# How the crack-growth curve shifts with pH

**Lecturer:** Consider a model organosilicate glass film that cracks slowly in potassium hydroxide solution at 40 °C. Its crack velocity follows

$$v=v_0\,a_{\mathrm{OH}}^{\,m}\exp\!\left(\frac{G}{2NkT}\right).$$

Here $G$ is the energy release rate, the mechanical energy released per unit area of crack plane. $N$ is the number of bonds crossing unit area of that plane, $a_{\mathrm{OH}}$ is the dimensionless hydroxide activity at the crack tip, $m>0$ is the reaction order, and $v_0$ is a constant velocity. With $\mathrm{pH}=-\log_{10}a_{\mathrm H}$ for the same solution, the claim is

$$\left(\frac{\partial G}{\partial\,\mathrm{pH}}\right)_{v,T}=-2\ln(10)\,m\,N\,kT .$$

**Student:** The law contains hydroxide, but pH is defined by hydrogen ions. How do you connect them?

**Lecturer:** Through the ionic product $K_w=a_{\mathrm H}a_{\mathrm{OH}}$, which is held fixed. It gives $a_{\mathrm{OH}}=K_w\,10^{\mathrm{pH}}$. One pH unit upward multiplies the hydroxide activity by ten.

## First route: follow a line of constant velocity

**Lecturer:** Take the logarithm of the velocity law and insert that activity:

$$\ln\frac{v}{v_0}=m\ln K_w+m\ln(10)\,\mathrm{pH}+\frac{G}{2NkT}.$$

Now change pH and $G$ together so that $v$ stays the same. With $T$, $K_w$, $v_0$, $m$ and $N$ constant,

$$0=m\ln(10)\,d\mathrm{pH}+\frac{dG}{2NkT}.$$

Solving for $dG/d\mathrm{pH}$ gives the claimed result.

**Student:** That is a local slope. May I use it for a whole pH unit?

**Lecturer:** Yes, because the slope contains neither pH nor $G$. Solving the logarithmic equation for $G$ shows the straight line:

$$G=2NkT\left[\ln\frac{v}{v_0}-m\ln K_w-m\ln(10)\,\mathrm{pH}\right].$$

The chosen velocity and the value of $K_w$ set the height of the line, and neither affects its slope.

**Student:** I want to see that with numbers.

**Lecturer:** Let the model have an assumed bond density $N=$ 5 × 10¹⁸ m⁻², an assumed order $m=$ 1, an assumed $v_0=$ 10⁻²² m/s and an assumed $-\log_{10}K_w=$ 13.5. Ask for a velocity of 10 nm/s.

| pH | Driving force needed, J/m² |
|---|---|
| 12 | 1.5431 |
| 13 | 1.4435 |

These entries come from solving the velocity law separately at each pH. The slope formula gives −0.0996 J/m² per pH unit, which matches their difference. These numbers belong to the model.

**Student:** And if I raise the pH but hold $G$ fixed?

**Lecturer:** Then the velocity is multiplied by $10^m$ per pH unit. In the model, the driving force that gave 10 nm/s at pH 12 gives 100 nm/s at pH 13. The minus sign in the result says the same thing: more hydroxide speeds the crack, so less driving force is needed to hold its velocity.

The plot below shows the model's crack velocity against $G$ at pH 12 and pH 13, with the temperature held at 40 °C and $N$, $m$, $v_0$ and $K_w$ at the values assumed above. Along the horizontal line at 10 nm/s, the curve for the higher pH lies 0.0996 J/m² to the left. Along the vertical line, at fixed $G$, it lies higher by a factor of ten.

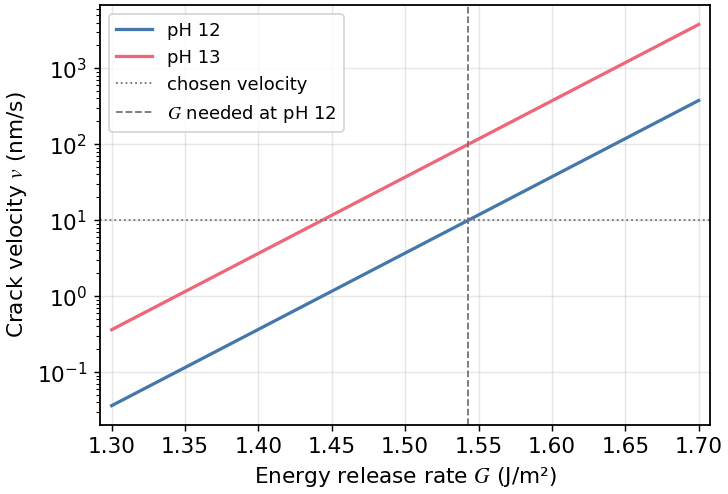

**Student:** Could I find $m$ without knowing $N$?

**Lecturer:** Yes, under this velocity law. At fixed pH, one decade of velocity costs

$$\left(\frac{\partial G}{\partial\log_{10}v}\right)_{\mathrm{pH},T}=2\ln(10)\,NkT.$$

Divide the pH slope by this quantity and change the sign. The factor $2\ln(10)NkT$ cancels and leaves $m$.

## Second route: balance the free energy of the activated state

**Student:** So far you have rearranged a law that you were given. Can you get the slope without that law?

**Lecturer:** Start from a bond at the crack front instead. Give it two states, intact and activated. To reach the activated state, the site takes $m$ hydroxide ions from the solution, so here $m$ is a whole number. Let $g$ be the free energy of the activated site minus that of the intact site, before counting the ions' source and the mechanical energy released. Let $\mu_{\mathrm{OH}}$ be the chemical potential of hydroxide per ion in the solution.

**Student:** Where does the load enter? And does the 2 count the two crack faces?

**Lecturer:** It does not count faces. Breaking one bond advances the crack over an area $1/N$ of crack plane. Assume that the activated state lies halfway through this advance. The mechanical energy released by then is $G/(2N)$. The total free-energy cost of activation is therefore

$$\Omega=g-m\mu_{\mathrm{OH}}-\frac{G}{2N}.$$

Let the two states be in equilibrium with each other and with the solution. Relative to weight 1 for the intact state, the activated state has weight $w=e^{-\Omega/kT}$. Its probability is $w/(1+w)$. If an activated bond breaks at rate $f$ and each break advances the front by $b$, then

$$v=bf\,\frac{w}{1+w}.$$

**Student:** This is not the exponential law you began with. Why should it give the same shift?

**Lecturer:** Because

$$\frac{dv}{dw}=\frac{bf}{(1+w)^2}>0.$$

With $b$ and $f$ constant, each velocity belongs to one value of $w$. At fixed $T$, constant velocity therefore means constant $\Omega$. With $g$, $m$ and $N$ constant,

$$0=d\Omega=-m\,d\mu_{\mathrm{OH}}-\frac{dG}{2N},
\qquad
\left(\frac{\partial G}{\partial\mu_{\mathrm{OH}}}\right)_{v,T}=-2mN.$$

The slope is the number of ions taken up, divided by the activation area $1/(2N)$, with a minus sign.

**Student:** You still need pH. Both ions change when I add hydroxide, so does that bring another factor of two?

**Lecturer:** Follow the chemical potentials. Equilibrium of water with its ions requires

$$\mu_{\mathrm{H_2O}}=\mu_{\mathrm H}+\mu_{\mathrm{OH}}.$$

Keep the temperature, pressure and $\mu_{\mathrm{H_2O}}$ fixed. With $\mu_{\mathrm H}^\circ$ the standard chemical potential of the hydrogen ion,

$$\mu_{\mathrm H}=\mu_{\mathrm H}^\circ+kT\ln a_{\mathrm H}
=\mu_{\mathrm H}^\circ-kT\ln(10)\,\mathrm{pH}.$$

Whatever $\mu_{\mathrm H}$ loses, $\mu_{\mathrm{OH}}$ gains:

$$\frac{d\mu_{\mathrm{OH}}}{d\,\mathrm{pH}}=kT\ln(10).$$

The activated state takes up hydroxide, so this change enters once per hydroxide ion. There is no additional factor of two. The chain rule gives

$$\left(\frac{\partial G}{\partial\,\mathrm{pH}}\right)_{v,T}
=(-2mN)\,(kT\ln 10)
=-2\ln(10)\,m\,N\,kT .$$

**Student:** Then how is the exponential law related to this one?

**Lecturer:** It is the limit $w\to0$, where $w/(1+w)$ approaches $w$. Write $\mu_{\mathrm{OH}}=\mu_{\mathrm{OH}}^\circ+kT\ln a_{\mathrm{OH}}$. Then $bfw$ becomes the first law, with

$$v_0=bf\exp\!\left(-\frac{g-m\mu_{\mathrm{OH}}^\circ}{kT}\right).$$

The second route does not need that limit to obtain the shift.

## What each route assumes

**Student:** Let me press you on the premises. What does the first route take for granted?

**Lecturer:** It assumes the following:

- The velocity is a power of hydroxide activity times the stated exponential in $G$.
- $v_0$, $m$ and $N$ do not change with pH or $G$.
- $T$ and $K_w$ are fixed, and the pH refers to the solution at the crack tip.

It needs no picture of the activated state, and $m$ may be any positive number.

**Student:** And the second?

**Lecturer:** It replaces the velocity law with these premises:

- Each site has an intact and an activated state, in equilibrium with each other and with the solution at the crack tip.
- Activation takes up $m$ hydroxide ions and occurs halfway through the advance over area $1/N$.
- Bonds break in the forward direction, with $b$ and $f$ independent of pH and $G$.
- $g$, $m$ and $N$ are independent of pH and $G$. Since hydroxide is charged, $g$ includes the electrical work of bringing the ions from the solution to the site, and that work must also stay constant.
- Temperature, pressure and the chemical potential of water are fixed.

**Student:** Where did the fixed ionic product go in that second list?

**Lecturer:** It follows from the last premise. Substituting the two ionic chemical potentials into the water equilibrium gives

$$a_{\mathrm H}a_{\mathrm{OH}}
=\exp\!\left(\frac{\mu_{\mathrm{H_2O}}-\mu_{\mathrm H}^\circ-\mu_{\mathrm{OH}}^\circ}{kT}\right)=K_w .$$

At fixed temperature and pressure the standard potentials are constant. With $\mu_{\mathrm{H_2O}}$ fixed as well, every term on the right is constant, and so is $K_w$.